The coupled-cluster Hellmann–Feynman theorem and the mean inverse radius of H⁻ and Li⁺

1. At "fixed orbitals": the premises

Let H(x) = H + xV act in the space built from a finite set of orthonormal orbitals, with H and V real and symmetric. The orbitals, the reference determinant |0⟩ and the list of excitation operators τ_μ do not depend on x. The τ_μ commute, and the states |μ⟩ = τ_μ|0⟩ are orthonormal and orthogonal to |0⟩. The list may be truncated. With T = Σ t_μ τ_μ and H̄ = exp(−T) H(x) exp(T), define the energy function and the residuals

ℰ(t, x) = ⟨0|H̄|0⟩,  Ω_μ(t, x) = ⟨μ|H̄|0⟩.  (1)

The coupled-cluster energy E(x) is the value of ℰ at a solution of Ω = 0. Because the τ_μ commute, the derivatives with respect to the amplitudes are

η_ν = ∂ℰ/∂t_ν = ⟨0|[H̄, τ_ν]|0⟩,  J_μν = ∂Ω_μ/∂t_ν = ⟨μ|[H̄, τ_ν]|0⟩.

The last premise is that the Jacobian J is invertible at the solution. Since Ω is a polynomial in t and x, the implicit function theorem then makes t(x) analytic there.

2. At "no amplitude response": where the response goes

Write V̄ = exp(−T) V exp(T) and t′ = dt/dx. Differentiating the energy and the equations Ω = 0 gives

dE/dx = ⟨0|V̄|0⟩ + Σ_ν η_ν t′_ν,  Σ_ν J_μν t′_ν = −⟨μ|V̄|0⟩.

Define multipliers λ_μ by the linear equations η_ν + Σ_μ λ_μ J_μν = 0, which do not contain the derivative of H(x). They turn the response term Σ η_ν t′_ν into Σ λ_μ⟨μ|V̄|0⟩. With Λ = Σ λ_μ τ_μ†,

dE/dx = ⟨0|(1 + Λ) exp(−T) V exp(T)|0⟩.  (2)

This is the generalised Hellmann–Feynman theorem. At x = 0 one set of multipliers serves for every V. The equations for t and λ state that the Lagrangian L = ℰ + Σ λ_μ Ω_μ is stationary in λ and in t, and (2) is its partial derivative ∂L/∂x.

3. At "2n + 1 and 2n + 2": what each rule needs

Displace the solution by δt and δλ. The Lagrangian is stationary and is linear in λ, so

L(t + δt, λ + δλ) − E = O(δt²) + Σ δλ_μ J_μν δt_ν + O(δλ δt²).

There is no term in δλ² without δt. If the series of t is kept through order n and that of λ through order m, then δt = O(xⁿ⁺¹) and δλ = O(xᵐ⁺¹). The error of L is therefore

O(x^p),  p = min(2n + 2, n + m + 2).  (3)

With t and λ both through order n, L gives the energy through order 2n + 1. With λ through order n and t through order n + 1, it gives the energy through order 2n + 2. The theorem (2) is the first rule at n = 0. Several small parameters are covered by scaling them with a common factor and counting its powers.

4. At "−dE/dZ": dimensions

Take two nonrelativistic electrons and a fixed point nucleus whose charge number Z is treated as continuous. The electron mass, ħ and the Coulomb coupling e²/(4πε₀) form one length, the Bohr radius a₀, and one energy, the hartree E_h. They form no pure number. In these units

H = −½∇₁² − ½∇₂² − Z(1/r₁ + 1/r₂) + 1/r₁₂.

Thus −∂E/∂Z at fixed orbitals is the mean of 1/r₁ + 1/r₂ in the sense of (2). The mean inverse radius per electron is half of it:

ρ = −½ ∂E/∂Z, in units of 1/a₀.

Let all orbitals scale with one inverse length ζ. Kinetic matrix elements then scale as ζ² and Coulomb elements as ζ, so

H = ζ²K − ZζU + ζW,  (4)

where K, U and W are matrices of pure numbers for the kinetic energy, the sum of inverse radii and the repulsion. Consequently E/ζ² and ρ/ζ depend on two parameters, Z/ζ and 1/ζ.

5. At "a basis": a model with three states

Assume a model basis of two s orbitals with the orthonormal radial functions

R₁ = 2ζ^(3/2) exp(−ζr),  R₂ = (2/√3) ζ^(3/2) (3 − 2ζr) exp(−ζr).

All results for the ions below belong to this model. At ζ = 1 the elements 11, 12 and 22 of the kinetic energy are 1/2, 1/√3 and 7/6, and those of 1/r are 1, 1/√3 and 1. Between spherical densities 1/r₁₂ reduces to 1/max(r₁, r₂). With (ab|cd) the repulsion between the densities ab and cd,

(11|11) = 5/8, (11|12) = 5/(16√3), (11|22) = 1/2,
(12|12) = 1/8, (12|22) = 1/(4√3), (22|22) = 7/16.

The singlet states are |0⟩ with both electrons in orbital 1, |S⟩ with one in each orbital, and |D⟩ with both in orbital 2. In this order, with σ = √(2/3) and matrices listed by rows,

K = [[1, σ, 0], [σ, 5/3, σ], [0, σ, 7/3]],
U = [[2, σ, 0], [σ, 2, σ], [0, σ, 2]],
W = [[5/8, 5σ/16, 1/8], [5σ/16, 5/8, σ/4], [1/8, σ/4, 7/16]].

The reference energy ζ² − 2Zζ + 5ζ/8 is least at ζ = Z − 5/16. Choose the two parameters as a coupling g and a detuning x from this point:

g = 1/(16ζ),  x = (Z − 5/16 − ζ)/ζ.  (5)

Then Z/ζ = 1 + x + 5g, and (4) becomes H = ζ²(−1 − 2x + M), with

M = [[0, −σx, 2g], [−σx, 2/3, −σ(x + g)], [2g, −σ(x + g), 4/3 − 3g]].  (6)

At fixed ζ a change of x is a change of Z, and the perturbation is V = −ζ²U. If ε is the coupled-cluster energy of M, then E = ζ²(−1 − 2x + ε) and ρ/ζ = 1 − ½ ∂ε/∂x.

6. At "1 + Λ": the multipliers written out

Let τ₁ be the spin-summed excitation from orbital 1 to orbital 2, divided by √2. It takes |0⟩ to |S⟩ and |S⟩ to |D⟩, and τ₂ = τ₁² is the double excitation. Hence

exp(T)|0⟩ = |0⟩ + t₁|S⟩ + c|D⟩,  c = t₂ + t₁²/2.

The functions (1) for M are

ε = −σx t₁ + 2gc,
Ω₁ = −σx + (2/3 − ε)t₁ − σ(x + g)c,
Ω₂ = 2g − σ(x + g)t₁ + (4/3 − 3g − ε)c − t₁Ω₁.  (7)

Differentiating L = ε + λ₁Ω₁ + λ₂Ω₂ with respect to x at fixed t and λ gives

ρ/ζ = 1 + (σ/2)[t₁ + λ₁(1 + t₂ − t₁²/2) − 2λ₂t₁t₂].  (8)

Singles and doubles exhaust this space, so Ω = 0 makes (1, t₁, c) an eigenvector of M; we take the lowest one. The transformed matrix is then block triangular, and J is its excited block minus ε. The eigenvalues of J are therefore the excitation energies of M.

The multiplier equations say that ⟨0|(1 + Λ) exp(−T) is the matching left eigenvector, with unit overlap with the right one. Since M is symmetric, this row equals (1, t₁, c)/N, where N = 1 + t₁² + c². Multiplying by exp(T) and inserting the result in (8) gives

λ₁ = t₁(1 + c)/N,  λ₂ = c/N,  ρ/ζ = 1 + σt₁(1 + c)/N.  (9)

Dropping Λ from (8) would leave 1 + σt₁/2. This retains the fraction N/[2(1 + c)] of the shift of ρ from its reference value ζ. The fraction tends to ½ as the amplitudes vanish, so the multipliers supply half of the leading shift even at weak coupling.

7. At "first-order amplitudes": both parameters small

At x = g = 0 all amplitudes and multipliers vanish. To first order, (7) and (9) give

t₁ = λ₁ = 3σx/2,  t₂ = λ₂ = −3g/2.

By (3) these values fix the energy through third order. Through that order the three parts of L are

ε(t) = −x² − 3g² + (3/2)gx²,
λ₁Ω₁ = (3/2)gx(x + g),
λ₂Ω₂ = (3/2)g²x − (27/4)g³.

With O(k) denoting terms of total degree k or higher in x and g, their sum and its derivative give

ε = −x² − 3g² + 3gx(x + g) − (27/4)g³ + O(4),  (10)

ρ/ζ = 1 + (1 − 3g)x − (3/2)g² + O(3).  (11)

Detuning changes ρ in first order. Coupling changes it in second order, because U has no element between |0⟩ and |D⟩. The two shifts are equal in size at |x| ≈ 3g²/2, and closer to x = 0 the coupling term is the larger.

8. At "analytic in x": small and large detuning

Take g → 0 at fixed x, so that Z/ζ = 1 + x and positive Z means x > −1. The matrix M becomes the sum, over the two electrons, of the one-electron matrix [[0, −x/√3], [−x/√3, 2/3]]. With w = √(1 + 3x²),

ε = (2/3)(1 − w),  t₁ = σ(w − 1)/x,  t₂ = 0,  ρ/ζ = 1 + x/w.  (12)

For small x,

E/ζ² = −(1 + x)² + (3/4)x⁴ + O(x⁶),  ρ/ζ = 1 + x − (3/2)x³ + O(x⁵).

The leading parts are the hydrogenic values E = −Z² and ρ = Z. The basis contains the first-order change of the hydrogenic orbital, since ∂R₁/∂ζ = √3 R₂/(2ζ). The orbital error is thus of order x², and by the variational principle the energy error is of order x⁴.

For Z ≫ ζ, expansion of (12) in 1/x gives

ρ/ζ = 1 + (1/√3)[1 − 1/(6x²) + O(x⁻⁴)].

The ratio saturates at 1 + 1/√3, the larger eigenvalue of 1/(ζr) in the basis. At the other end, Z ≪ ζ, expansion about x = −1 gives ρ/ζ = 1/2 + (1 + x)/8 + O((1 + x)²).

The line 1 + x meets the saturation value at x = 1/√3. This crossover is also the radius of convergence of the series in x, because w has branch points at x = ±i/√3. The eigenvalues of J are 2w/3 and 4w/3, so these are the points at which the premise of an invertible Jacobian fails.

9. At "order by order": small coupling, large Z

Set x = 0, so that ζ = Z − 5/16 and g = 1/(16Z − 5). Then M = A + gB, where A = diag(0, 2/3, 4/3) and B = 16W − 5U has the characteristic polynomial κ(κ² + 3κ − 14/3).

The middle eigenvalue of B is zero and A is positive semidefinite, so by Weyl's inequality the second eigenvalue of M is not negative. The block of M on |0⟩ and |D⟩ has determinant −4g², so the lowest eigenvalue is negative. Its eigenvector has a component along |0⟩, since otherwise the first two rows of M would force the other components to vanish. The amplitudes therefore exist, and J is invertible, for every g > 0.

With y = σt₁, equations (7) reduce to

c = ε/(2g),  y = ε/(2 − 3ε),  ε(4/3 − 3g − ε) + 2g²(2 − y) = 0,  (13)

and (9) reads ρ/ζ = 1 + y(1 + c)/N with N = 1 + 3y²/2 + c². Matching powers of g gives

ε = −3g² − (27/4)g³ − (171/16)g⁴ + O(g⁵),
t₁ = −(9/4)σg² + O(g³),  t₂ = −(3/2)g − (27/8)g² + O(g³),
ρ/ζ = 1 − (3/2)g² − (9/8)g³ + O(g⁴).  (14)

Since ζg = 1/16, the correlation energy ζ²ε tends to the constant −3/16² at large Z, while ρ = Z − 5/16 − 3g/32 + O(g²).

Inserting truncated series in L displays the rules (3):

t through order 1, λ through order 0: L = −3g².
t through order 1, λ through order 1: L = −3g² − (27/4)g³ + (27/4)g⁴.
t through order 2, λ through order 1: L = −3g² − (27/4)g³ − (171/16)g⁴ + O(g⁵).

These agree with (14) through orders 2, 3 and 4. The middle line has the wrong fourth-order coefficient, so first-order multipliers need the second-order amplitudes to reach order 4.

10. At "a dominant reference": large coupling and the crossovers

At x = 0 the limit g → ∞ is Z → 5/16 from above. Put ε = κg + d + O(1/g) in (13). The terms in g² and g give

κ = −[3 + √(83/3)]/2 = −4.130,
d = [4κ/3 + 4/(9κ)]/(3 + 2κ) = 1.067.

To first order in 1/g, the coefficients are y = −1/3 − 2/(9κg) and c = κ/2 + d/(2g). Inserting them in (9) gives

ρ/ζ = 1.065 − 0.0161/g + O(g⁻²).

The shift of ρ from ζ is thus negative at small g and positive at large g. Because y < 0 whenever ε < 0, the sign changes at c = −1, where |D⟩ has the same weight as the reference. There ε = −2g, and (13) becomes 30g² − 3g − 4 = 0. The crossover lies at

g = (3 + √489)/60 = 0.419,  Z = 0.462.

The theorem (2) holds on both sides of it, since J stays invertible.

The coupling g increases from left to right in the plot of ρ/ζ at x = 0, where points mark Li⁺ (Z = 3) and H⁻ (Z = 1). The full result (8) dips below the reference value 1, crosses it at g = 0.419 and rises towards 1.065. With Λ dropped the shift stays negative, so the change of sign is missed.

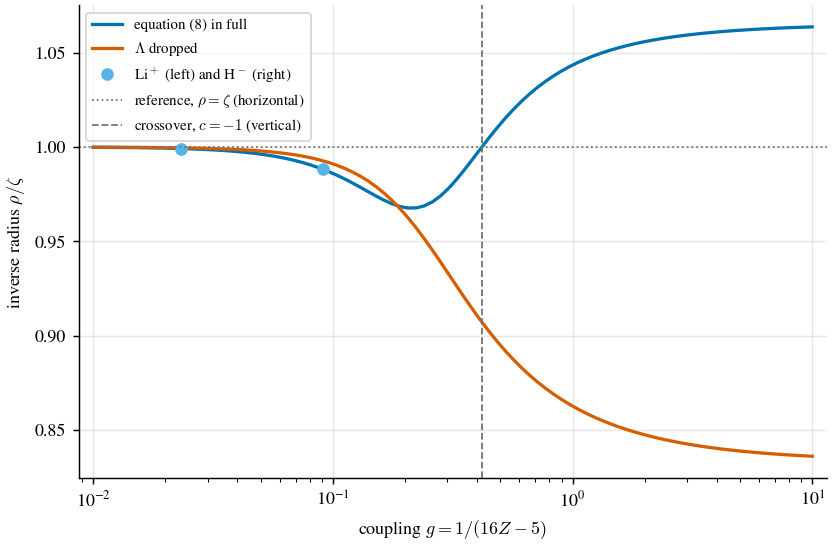

A second crossover compares E with the energy −Z²/2 of the one-electron ion. They are equal when ε = 1 − (1 + 5g)²/2. Solving this together with (13) gives g = 0.0867 and Z = 1.033.

11. At "dE/dZ" again: orbitals that follow the charge

If ζ is reset to Z − 5/16 at each charge, the orbitals move and the derivative acquires the term ∂E/∂ζ. Along this path E = ζ²(ε − 1) and dg/dζ = −g/ζ, so

ρ_path = −½ dE/dZ = ζ[1 − ε + (g/2) dε/dg].  (15)

Here dε/dg = ∂L/∂g, by the theorem (2) with B as the perturbation. The series (14) gives ρ_path/ζ = 1 − (27/8)g³ + O(g⁴). The g² term cancels because it stands for a constant in E.

The chain rule gives ρ − ρ_path = ½ ∂E/∂ζ, with the partial derivative taken at fixed Z. By (4), ζ ∂E/∂ζ is twice the mean kinetic energy plus the mean potential energy. The two inverse radii therefore agree when the virial relation holds.

For general x, (5) gives ∂x/∂ζ = −(1 + x)/ζ, and (10) then gives

(1/ζ) ∂E/∂ζ = −2x + 2ε − g ∂ε/∂g − (1 + x) ∂ε/∂x = −3g(2x + g) + O(3).

For small g the energy is stationary in ζ at x = −g/2 + O(g²). Equation (11) can be written as

ρ = Z − 5/16 − (3/2)ζg(2x + g) + ζ O(3),

and its correction term vanishes at that same detuning. The term −3g/32 found at x = 0, which falls as 1/Z, thus belongs to the choice of exponent. With the stationary exponent, ρ differs from Z − 5/16 by O(Z⁻²).

12. At "expectation value": a truncated list

Remove τ₂ from the list, so that t₂ = λ₂ = 0 and Ω₁ = 0 is the one equation left. The energy ε = −σx t₁ + gt₁² need no longer be an eigenvalue of M. For small x at fixed g, on the branch with t₁ = 0 at x = 0,

t₁ = 3σx/2 + O(x²),  ε = −(1 − 3g/2)x² + O(x³).

From η = −σx + 2gt₁ and J = 2/3 + O(x) follows λ₁ = (3σ/2)(1 − 3g)x + O(x²). Equation (8) then gives

ρ/ζ = 1 + (1 − 3g/2)x + O(x²),

which is the slope 1 − ½ ∂ε/∂x. The normalised expectation value of U/2 in the state exp(T)|0⟩ is instead 1 + σt₁(1 + c)/N = 1 + x + O(x²). It exceeds the slope by 3gx/2 at leading order.

At g = 1/11 and x = 0.3, equation (8) gives ρ/ζ = 1.2451, a central difference of the truncated energy gives 1.2451, and the normalised expectation value is 1.2742.

13. At "H⁻ and Li⁺": the numbers

Take singles and doubles at x = 0. For H⁻, Z = 1, ζ = 11/16 and g = 1/11. For Li⁺, Z = 3, ζ = 43/16 and g = 1/43. The amplitudes follow from the negative root of (13) and the multipliers from (9). Each line lists H⁻ first and Li⁺ second.

ε: −0.03052; −0.001710
E in E_h: −0.48708; −7.2350
t₁: −0.01787; −0.001045
λ₁: −0.01446; −0.001005
t₂: −0.1680; −0.03678
λ₂: −0.1632; −0.03673

The inverse radii per electron, in units of 1/a₀, are:

Reference determinant, ζ: 0.68750; 2.68750
Equation (8) with Λ dropped: 0.68248; 2.68635
Equation (8) in full: 0.67938; 2.68529
Central difference of the lowest eigenvalue of (4), at fixed ζ with Z changed by ±0.0001: 0.67938; 2.68529
Leading small-g form, ζ(1 − 3g²/2): 0.67898; 2.68532
Moving orbitals, equation (15): 0.68536; 2.68738

The model's slope −∂E/∂Z is 1.3588 E_h for H⁻ and 5.3706 E_h for Li⁺. The corresponding mean inverse radii per electron are 12.84 nm⁻¹ and 50.74 nm⁻¹.

Both ions lie on the small-g side of the crossover at c = −1, so ρ is below ζ in both, by 1.18 % and 0.0821 %. The ratio of these shifts is 14.4, against 15.3 from the leading g² law. Dropping Λ retains the fractions 0.618 and 0.520 of the shifts, against the limit ½ at large Z.

The two ions lie on opposite sides of the crossover at Z = 1.033. The model places Li⁺ below Li²⁺ and a free electron at rest, but it places H⁻ above the hydrogen atom by 0.0129 E_h. Its value of ρ for H⁻ is therefore that of the lowest state within the assumed basis, whose energy does not establish binding.